\section{Bounds on $\langle P_4\rangle$ for given $\langle P_2\rangle$}

The order parameters $\langle P_2\rangle$ and $\langle P_4\rangle$ of a uniaxial sample are averages over one and the same non-negative distribution of orientations, so a value of the first confines the second to an interval.

\subsection{Premises and conventions}

Each molecule carries a unit vector $\mathbf u$ along its axis. The polar angle $\theta$ of this vector, $0\le\theta\le\pi$, is measured from the symmetry axis $Z$ of the sample. The sample is uniaxial: the azimuth of $\mathbf u$ is uniformly distributed and independent of $\theta$. Let $dw(\theta)$ be the fraction of molecules with polar angle in $d\theta$. The average of a function $g(\theta)$ is
\begin{equation}
\langle g\rangle=\int g(\theta)\,dw(\theta),\qquad dw\ge 0,\qquad \int dw=1 .
\label{eq:average}
\end{equation}
The distribution may be continuous, as for the isotropic sample with $dw=\tfrac12\sin\theta\,d\theta$. It may also place finite fractions $w_k$ at discrete angles $\theta_k$, which then contribute $\sum_k w_k\,g(\theta_k)$ to the average.

Three properties follow from Eq.~\eqref{eq:average}. First, averaging is linear, with $\langle 1\rangle=1$. Second, a non-negative function has a non-negative average. Third, if $g\ge0$ and $\langle g\rangle=0$, then $g$ vanishes for all molecules apart from a set of zero weight. To prove the third property, take any $\varepsilon>0$: the molecules with $g\ge\varepsilon$ contribute at least $\varepsilon$ times their fraction to $\langle g\rangle$, so that fraction must be zero.

The Legendre polynomials are normalised to $P_l(1)=1$. With $x=\cos^2\theta$, which lies between 0 and 1, those of second and fourth degree are
\begin{equation}
P_2(\cos\theta)=\frac{3x-1}{2},\qquad
P_4(\cos\theta)=\frac{35x^2-30x+3}{8}.
\label{eq:legendre}
\end{equation}
We abbreviate the order parameters as $S_2=\langle P_2\rangle$ and $S_4=\langle P_4\rangle$, and introduce the moments $m_1=\langle x\rangle=\langle\cos^2\theta\rangle$ and $m_2=\langle x^2\rangle=\langle\cos^4\theta\rangle$. By linearity,
\begin{equation}
S_2=\frac{3m_1-1}{2},\qquad S_4=\frac{35m_2-30m_1+3}{8}.
\label{eq:order}
\end{equation}
Solving the first relation for $m_1$ and inserting the result in the second gives the inverse relations
\begin{equation}
m_1=\frac{1+2S_2}{3},\qquad m_2=\frac{7+20S_2+8S_4}{35}.
\label{eq:inverse}
\end{equation}
The isotropic sample has $m_1=1/3$ and $m_2=1/5$, hence $S_2=S_4=0$. The angles $\theta$ and $\pi-\theta$ give the same $x$ and cannot be distinguished by these averages. We therefore count them as one orientation: a ``cone of angle $\theta_0$'' may contain molecules at $\theta_0$ and at $\pi-\theta_0$ in any proportion.

\subsection{Inequalities between the moments}

Since $x$ and $1-x$ are non-negative, so are their averages. Thus $0\le m_1\le1$, or
\begin{equation}
-\tfrac12\le S_2\le 1 .
\label{eq:range}
\end{equation}
Two further non-negative functions restrict $m_2$. The first is the square $(x-m_1)^2$, whose average is the variance $\sigma^2$ of $\cos^2\theta$:
\begin{equation}
\sigma^2=\langle(x-m_1)^2\rangle=m_2-2m_1^2+m_1^2=m_2-m_1^2\ge0 .
\label{eq:variance}
\end{equation}
The second is the product $x(1-x)=\cos^2\theta\sin^2\theta=\tfrac14\sin^2 2\theta$, whose average is
\begin{equation}
\langle x(1-x)\rangle=m_1-m_2=\tfrac14\langle\sin^2 2\theta\rangle\ge0 .
\label{eq:product}
\end{equation}
Equations~\eqref{eq:variance} and \eqref{eq:product} together state that
\begin{equation}
\langle\cos^2\theta\rangle^2\le\langle\cos^4\theta\rangle\le\langle\cos^2\theta\rangle .
\label{eq:moments}
\end{equation}

\subsection{The bounds}

Fixing $S_2$ fixes $m_1$. By Eq.~\eqref{eq:order}, $S_4$ is then a linear function of $m_2$ with the positive slope $35/8$, so the lower and upper limits of $m_2$ give the lower and upper limits of $S_4$, in that order.

For the lower limit, put $m_2=m_1^2+\sigma^2$ in Eq.~\eqref{eq:order}:
\begin{equation}
S_4=L+\frac{35}{8}\,\sigma^2,\qquad L=\frac{35m_1^2-30m_1+3}{8}.
\label{eq:lowergap}
\end{equation}
Eliminating $m_1$ with Eq.~\eqref{eq:inverse} and bringing the terms to a common denominator, we find
\begin{equation}
\begin{aligned}
L&=\frac{35(1+2S_2)^2-90(1+2S_2)+27}{72}\\
 &=\frac{140S_2^2-40S_2-28}{72}=\frac{35S_2^2-10S_2-7}{18}.
\end{aligned}
\label{eq:lower}
\end{equation}
For the upper limit, put $m_2=m_1-\tfrac14\langle\sin^2 2\theta\rangle$ in Eq.~\eqref{eq:order}:
\begin{equation}
S_4=U-\frac{35}{32}\langle\sin^2 2\theta\rangle,\qquad U=\frac{5m_1+3}{8}.
\label{eq:uppergap}
\end{equation}
The same elimination of $m_1$ gives
\begin{equation}
U=\frac{5(1+2S_2)+9}{24}=\frac{5S_2+7}{12}.
\label{eq:upper}
\end{equation}
Because $\sigma^2$ and $\langle\sin^2 2\theta\rangle$ are non-negative, $L\le S_4\le U$. Written out, the result is
\begin{equation}
\boxed{\;\frac{35\langle P_2\rangle^2-10\langle P_2\rangle-7}{18}\le\langle P_4\rangle\le\frac{5\langle P_2\rangle+7}{12}\;}
\label{eq:bounds}
\end{equation}
The premises used are the non-negativity and the normalisation of $dw$. The bounds therefore hold for every uniaxial distribution, whatever its shape.

\subsection{Distributions that reach the bounds}

By Eq.~\eqref{eq:lowergap}, $S_4=L$ requires $\langle(x-m_1)^2\rangle=0$. The third property of the average then forces $x=m_1$, so the molecules lie on a single cone whose angle obeys
\begin{equation}
\cos^2\theta_0=m_1=\frac{1+2S_2}{3}.
\label{eq:cone}
\end{equation}
Conversely, this cone has zero variance and gives $S_4=P_4(\cos\theta_0)=L$. It exists for every $S_2$ in the range \eqref{eq:range}, since $m_1$ then lies between 0 and 1. For any other distribution we call the angle defined by Eq.~\eqref{eq:cone} the effective tilt.

By Eq.~\eqref{eq:uppergap}, $S_4=U$ requires $\langle\sin^2 2\theta\rangle=0$. The third property now forces $\sin 2\theta=0$: each molecule is either parallel to $Z$ ($\theta=0$, $x=1$) or perpendicular to it ($\theta=\pi/2$, $x=0$). The average of $x$ is then the parallel fraction, so the two fractions are
\begin{equation}
w_\parallel=m_1=\frac{1+2S_2}{3},\qquad w_\perp=1-m_1=\frac{2(1-S_2)}{3}.
\label{eq:mixture}
\end{equation}
Conversely, $P_4(1)=1$ and $P_4(0)=3/8$ show that this mixture has $S_4=m_1+\tfrac38(1-m_1)=U$. It too exists throughout the range \eqref{eq:range}.

Every value between the bounds is realised as well. Place a fraction $1-\lambda$ of the molecules on the cone \eqref{eq:cone} and a fraction $\lambda$ in the mixture \eqref{eq:mixture}. Both parts have the same $S_2$, so the whole sample has that $S_2$, while
\begin{equation}
S_4=(1-\lambda)L+\lambda U
\label{eq:between}
\end{equation}
runs through the entire interval as $\lambda$ goes from 0 to 1. No narrower interval can therefore be derived from the stated premises.

In the $(S_2,S_4)$ plane the allowed region is enclosed by a parabola and a straight line. Its vertical width is
\begin{equation}
U-L=\frac{35}{8}\,m_1(1-m_1)=\frac{35}{36}(1+2S_2)(1-S_2).
\label{eq:width}
\end{equation}
The width vanishes at $S_2=-1/2$ and $S_2=1$, where $S_4$ is fixed at $3/8$ and 1 respectively, and it has its maximum, $35/32$, at $S_2=1/4$. Completing the square in Eq.~\eqref{eq:lower} gives
\begin{equation}
L=\frac{35}{18}\Bigl(S_2-\frac17\Bigr)^2-\frac37 ,
\label{eq:square}
\end{equation}
so the lowest possible $S_4$ is $-3/7$. The larger zero of $L$ is $S_2=(5+3\sqrt{30})/35=0.612$, and above it $S_4$ must be positive.

The plot below shows the bounds $L$ and $U$ over the whole range $-\tfrac12\le S_2\le1$: every uniaxial distribution lies on or between the parabola of the single cones and the straight line of the mixtures of parallel and perpendicular molecules. The isotropic sample, at the origin, lies inside this region. To the right of the mark at $S_2=0.612$ the whole region lies above $S_4=0$, and it narrows to a point as $S_2$ approaches 1.

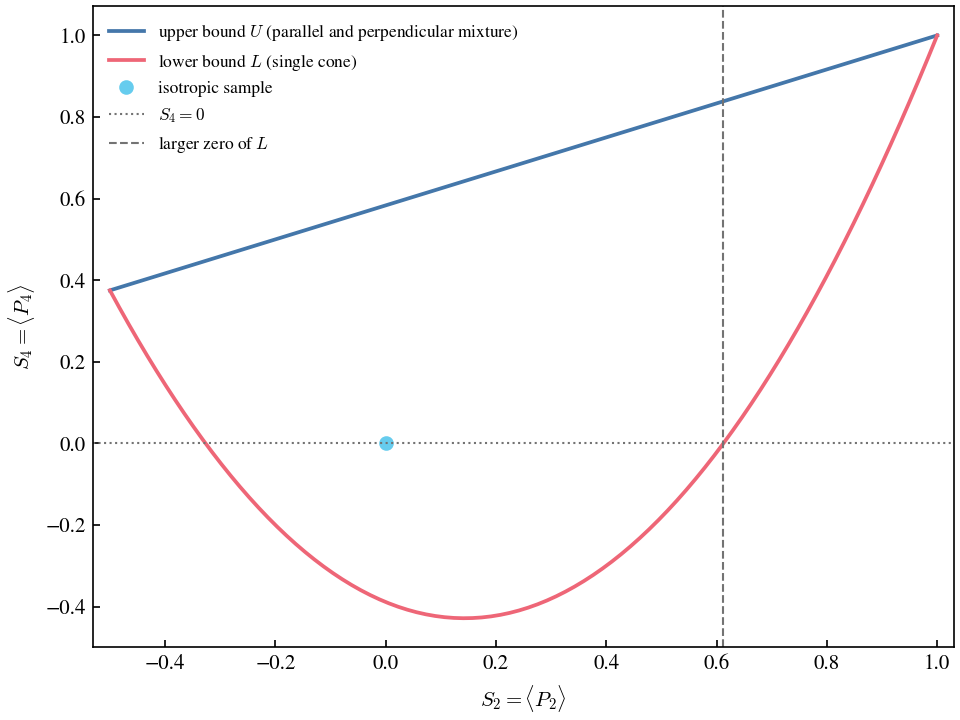

Knowledge of both order parameters also limits the fraction $p$ of molecules perpendicular to $Z$. Let $m_1>0$, so that $p<1$. The perpendicular molecules contribute nothing to either moment, and the remaining ones, taken as a sample of their own, have the moments $m_1/(1-p)$ and $m_2/(1-p)$. Applying Eq.~\eqref{eq:variance} to them gives $m_2/(1-p)\ge m_1^2/(1-p)^2$, that is,
\begin{equation}
p\le p_{\max}=1-\frac{m_1^2}{m_2}.
\label{eq:flat}
\end{equation}
Equality holds when the remaining molecules lie on one cone, whose angle $\theta_c$ obeys $\cos^2\theta_c=m_1/(1-p_{\max})=m_2/m_1$.

\subsection{Consequence for infrared and Raman intensities}

Assume that the molecules absorb and scatter independently, in the electric-dipole approximation, so that their intensities add. Let the incident and the detected fields be polarised along $Z$. Each intensity is divided by that of the same number of isotropically oriented molecules in the same local fields.

For a vibration with transition dipole $\mu\mathbf u$, the absorption is proportional to the mean square of the $Z$ component, $\mu^2m_1$. Division by the isotropic value $\mu^2/3$ gives the relative absorption
\begin{equation}
A=3m_1=1+2S_2 .
\label{eq:ir}
\end{equation}
An infrared measurement of $A$ thus determines $S_2$ and the effective tilt.

Let the Raman tensor of a vibration be real and axially symmetric about $\mathbf u$, with principal values $\alpha_\parallel$ and $\alpha_\perp$ and with $\Delta=\alpha_\parallel-\alpha_\perp\ne0$. Its components are $\alpha_{ij}=\alpha_\perp\delta_{ij}+\Delta\,u_iu_j$, so that $\alpha_{ZZ}=\alpha_\perp+\Delta x$. The scattered intensity is proportional to $\langle\alpha_{ZZ}^2\rangle$, and its relative value is
\begin{equation}
I=\frac{\alpha_\perp^2+2\alpha_\perp\Delta\,m_1+\Delta^2m_2}{D},\qquad
D=\alpha_\perp^2+\frac23\alpha_\perp\Delta+\frac15\Delta^2 ,
\label{eq:raman}
\end{equation}
where $D$ is the numerator evaluated with the isotropic moments. Substituting Eq.~\eqref{eq:inverse} turns this into
\begin{equation}
I=1+\frac1D\Bigl[\Bigl(\frac43\alpha_\perp\Delta+\frac47\Delta^2\Bigr)S_2+\frac{8}{35}\Delta^2S_4\Bigr].
\label{eq:ramanS}
\end{equation}
Once $S_2$ is known, $I$ determines $S_4$. The coefficient of $m_2$ in Eq.~\eqref{eq:raman} is positive, so inserting the limits $m_2=m_1^2$ and $m_2=m_1$ yields
\begin{equation}
\frac{(\alpha_\perp+\Delta\,m_1)^2}{D}\le I\le\frac{m_1\alpha_\parallel^2+(1-m_1)\alpha_\perp^2}{D},\qquad m_1=\frac A3 .
\label{eq:ramanbounds}
\end{equation}
No distribution of orientations produces a pair $(A,I)$ outside these limits under the stated optical premises.

\subsection{Illustration: an alkanethiol monolayer on Au(111)}

Model the chains of an alkanethiol monolayer on Au(111) as rigid rods, with $Z$ along the surface normal and with azimuths assumed to be uniformly distributed. Take an infrared band polarised along the chain axis and an axially symmetric Raman tensor with the assumed ratio $\alpha_\perp/\alpha_\parallel=0.2$. The results that follow are those of this model.

Let the effective tilt be $\theta_0=30^\circ$. Then $m_1=0.750$, the relative absorption is $A=2.25$, and $S_2=0.625$. Equation~\eqref{eq:bounds} gives
\begin{equation}
0.023\le\langle P_4\rangle\le 0.844,
\label{eq:example}
\end{equation}
so a negative $\langle P_4\rangle$ is excluded. The lower value belongs to a layer in which every chain is tilted by $30^\circ$. The upper value belongs to a layer in which a fraction 0.75 of the chains stands upright and a fraction 0.25 lies flat. These two layers have the same $A$, but by Eq.~\eqref{eq:ramanbounds} their relative Raman intensities are 2.33 and 2.77 respectively.

Suppose that the Raman reading is $I=2.4$, which lies between these limits. Equation~\eqref{eq:ramanS} gives $S_4=0.155$. This exceeds the lower bound, so the chains cannot share a single tilt angle, and Eq.~\eqref{eq:lowergap} gives the standard deviation of $\cos^2\theta$ as $\sigma=0.173$. The second moment is $m_2=m_1^2+\sigma^2=0.5925$. By Eq.~\eqref{eq:flat}, the fraction of chains lying flat is then at most 0.051, a limit reached when all the other chains are tilted by $\theta_c=27.3^\circ$.